**Student:** Cu-rich precipitates cover a small part of an Al line in a wet clean. How can so little copper set the speed at which the aluminium dissolves?

**Lecturer:** Through a ratio of areas. Let the precipitates have wetted area $A_c$ and the dissolving aluminium wetted area $A_a$. All current densities below are positive magnitudes. The premises are:

- Line and precipitates are in electrical contact, with no lead to anything else.
- Dissolved oxygen is the one species reduced. It is reduced on the precipitates, at the diffusion limit, with area-averaged density $i_L$.
- Reduction on the anode is neglected, and the precipitates do not dissolve.
- The anode loses metal solely as ions of charge $+ze$, where $e$ is the elementary charge.

With molar mass $M$, mass density $\rho$ and Faraday constant $F$, the mean anodic density $i_a$ and the mean thickness loss rate $v$ are

$$i_a=i_L\frac{A_c}{A_a},\qquad v=\frac{M\,i_L}{zF\rho}\frac{A_c}{A_a}.$$

## First derivation: the charge on the metal

**Student:** You will say that the two currents are equal. Why should they be? The metal could charge up.

**Lecturer:** Then let it. Each departing ion carries $+ze$ away from the metal, and each electron taken by oxygen carries $-e$ away. The metal's charge $Q$ therefore obeys

$$\frac{dQ}{dt}=I_c-I_a,\qquad I_c=i_LA_c,\quad I_a=i_aA_a.$$

Let $E$ be the metal's potential relative to the liquid, uniform over the surface, and let $dQ=C\,dE$ with a constant capacitance $C$. For the anode take the Tafel law $i_a=i_0e^{E/b}$, with constants $i_0,b>0$. The cathode stays at its limit, so $I_c$ does not depend on $E$. Define $y=I_a/I_c$. Then

$$\frac{dy}{dt}=\frac{y}{b}\frac{dE}{dt}=\frac{y}{b}\,\frac{I_c-I_a}{C}=\frac{y(1-y)}{\tau},\qquad \tau=\frac{Cb}{i_LA_c}.$$

Starting from $y(0)=y_0>0$, the solution is

$$y(t)=\frac{1}{1+(1/y_0-1)e^{-t/\tau}}\longrightarrow 1 .$$

The metal does charge, and that charging moves $E$ until $I_a=I_c$. Hence $i_aA_a=i_LA_c$, which is the first formula.

**Student:** Where did the anode's kinetics go? A larger $i_0$ ought to mean faster corrosion.

**Lecturer:** Set $I_a=I_c$ in the Tafel law:

$$E=b\ln\frac{i_LA_c}{i_0A_a}.$$

A larger $i_0$ lowers the stationary potential and leaves the current unchanged, because the oxygen supply fixes the current.

**Student:** And the thickness?

**Lecturer:** In a time $dt$ the charge $i_aA_a\,dt$ passes through the anode. It releases $i_aA_a\,dt/(zF)$ moles of metal. Multiply by $M/\rho$ to get the volume and divide by $A_a$ to get the thickness:

$$v=\frac{M i_a}{zF\rho}=\frac{M\,i_L}{zF\rho}\frac{A_c}{A_a}.$$

## Second derivation: counting molecules

**Student:** That leaned on capacitance and a Tafel law. Can you do it without potentials or a current balance?

**Lecturer:** Yes, by balancing the overall reaction. Write Me for the metal and let one O₂ be consumed, with hydroxide as the other product:

$$\mathrm{O_2}+n_1\,\mathrm{Me}+n_2\,\mathrm{H_2O}\to n_3\,\mathrm{Me}^{z+}+n_4\,\mathrm{OH^-}.$$

Conservation of each element, and neutrality of the products released into the liquid, give four equations:

$$n_1=n_3,\qquad 2+n_2=n_4,\qquad 2n_2=n_4,\qquad zn_3=n_4 .$$

The second and third give $n_2=2$ and $n_4=4$. The fourth and first then give $n_3=n_1=4/z$. So each mole of oxygen removes $4/z$ moles of metal.

Let $J_L$ be the mean limiting molar flux of oxygen onto the precipitates. Oxygen disappears at the rate $J_LA_c$, so metal disappears at the rate $(4/z)J_LA_c$, and the anode recedes at

$$v=\frac{M}{\rho A_a}\,\frac{4}{z}\,J_LA_c .$$

**Student:** There is no $i_L$ in that.

**Lecturer:** It enters as a change of units. The cathode reaction $\mathrm{O_2+2H_2O+4e^-\to4OH^-}$ takes four electrons per molecule, so $i_L=4FJ_L$. Substituting $J_L=i_L/(4F)$ gives

$$v=\frac{M\,i_L}{zF\rho}\frac{A_c}{A_a}.$$

The anodic density is $zF$ times the molar loss per unit anode area:

$$i_a=\frac{zF}{A_a}\,\frac4z\,\frac{i_L}{4F}\,A_c=i_L\frac{A_c}{A_a}.$$

## What each route assumes

**Student:** Are these really two arguments, or one in two costumes?

**Lecturer:** They share the premises listed at the start. Beyond those they ask for different things.

| | Charge on the metal | Counting molecules |
|---|---|---|
| Conserved quantity | charge of the metal and liquid together | atoms, with neutral products |
| Extra premises | uniform $E$, constant $C$, Tafel anode, time long compared with $\tau$ | known reaction products |
| Electrons per O₂ | not needed | four |
| Direct output | $i_a$ | $v$ |

They touch at one point: total charge is conserved, so releasing neutral products into the liquid is equivalent to leaving the metal's charge unchanged.

**Student:** Suppose oxygen takes $n$ electrons instead of four.

**Lecturer:** Then the metal removed per mole of oxygen is $n/z$ moles, and $i_L=nFJ_L$. The number $n$ cancels when the law is written with $i_L$, but it remains when the law is written with $J_L$.

## One line, two anodes

**Student:** Now give me numbers. Small precipitates should still mean slow loss.

**Lecturer:** That depends on which aluminium dissolves. Take a model line with atomic mass 26.98 amu, assumed density 2.7 g/cm³, assumed ion charge number 3 and assumed limiting density 2 A/m². The precipitates are flat discs of assumed radius $a=$ 100 nm, and they cover an assumed fraction $f=$ 0.02 of the surface.

*Narrow anode.* Let a ring of assumed width $w=$ 20 nm around each disc dissolve, with the remaining aluminium inert and the rings not overlapping. Then

$$\frac{A_c}{A_a}=\frac{\pi a^2}{\pi[(a+w)^2-a^2]}=\frac{a^2}{w(2a+w)} .$$

This ratio is 2.27, so $i_a$ is 4.55 A/m² and the initial loss rate is 0.157 nm/s.

*Broad anode.* Let all the aluminium between the same discs dissolve. Now $A_c/A_a=f/(1-f)$, which is 0.0204, and the loss rate is 0.00141 nm/s.

The precipitates and $i_L$ are the same in both cases, so the volume of metal lost per unit time is the same. Confining that loss to the rings raises the thickness loss rate by a factor of 111.

The initial loss rate falls steadily as the dissolving ring widens, and it comes down towards the level of the broad anode. The curve shows $v$ against $w$ for non-overlapping rings, with the disc radius held at 100 nm and $i_L$ at 2 A/m²; the horizontal line is the broad anode at $f=$ 0.02.

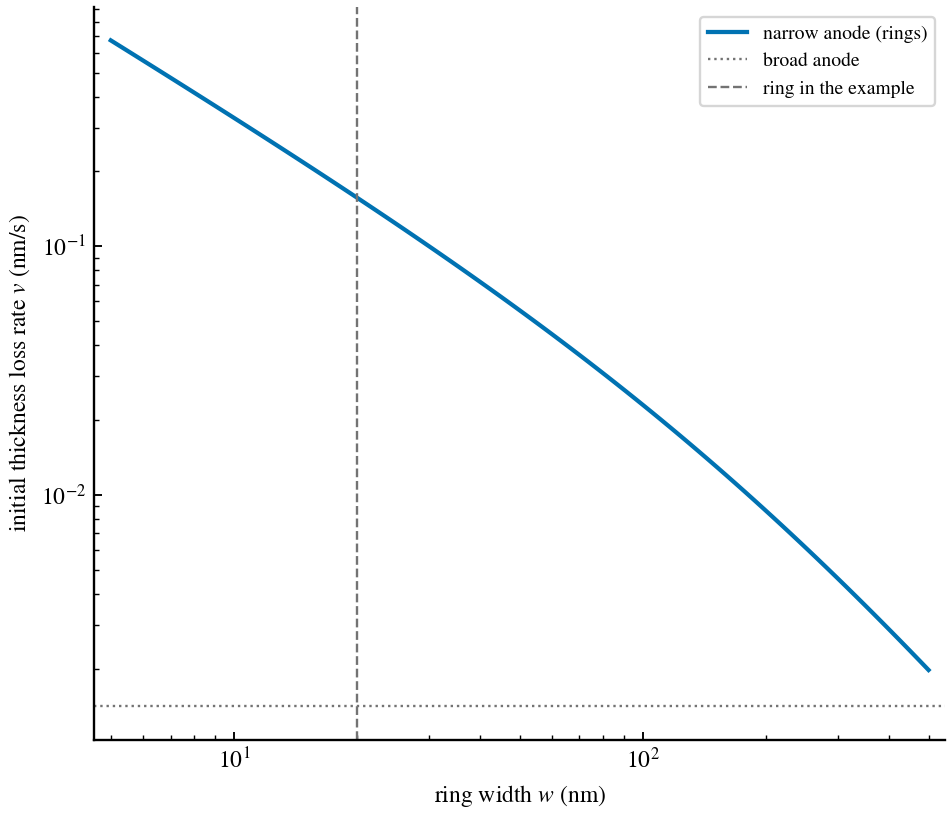

**Student:** But inside the ring the current could crowd against the precipitate.

**Lecturer:** It could, and the law fixes the mean. Suppose, as a model profile, that the local density is $K/r$ at distance $r$ from the disc's centre. The total current requires

$$\int_a^{a+w}\frac{K}{r}\,2\pi r\,dr=2\pi Kw=\pi a^2i_L,\qquad K=\frac{a^2i_L}{2w}.$$

The density at the inner edge is $K/a$. Divided by the mean, it is $1+w/(2a)$, here 1.10. The edge recedes faster than the mean by this factor.

**Student:** Last objection. You neglected reduction on the anode. What if a little happens there?

**Lecturer:** Let it have density $i_r$. The charge balance becomes $i_aA_a=i_LA_c+i_rA_a$, so

$$i_a=i_L\frac{A_c}{A_a}+i_r .$$

Relative to the area-ratio law, the increase is $i_rA_a/(i_LA_c)$. For an assumed $i_r/i_L$ of 0.01, that is 0.440 percent for the ring and 49 percent for the broad anode. The condition for neglecting it is therefore $i_rA_a\ll i_LA_c$: the total currents must be compared, and a small $i_r/i_L$ does not suffice when the anode is broad enough.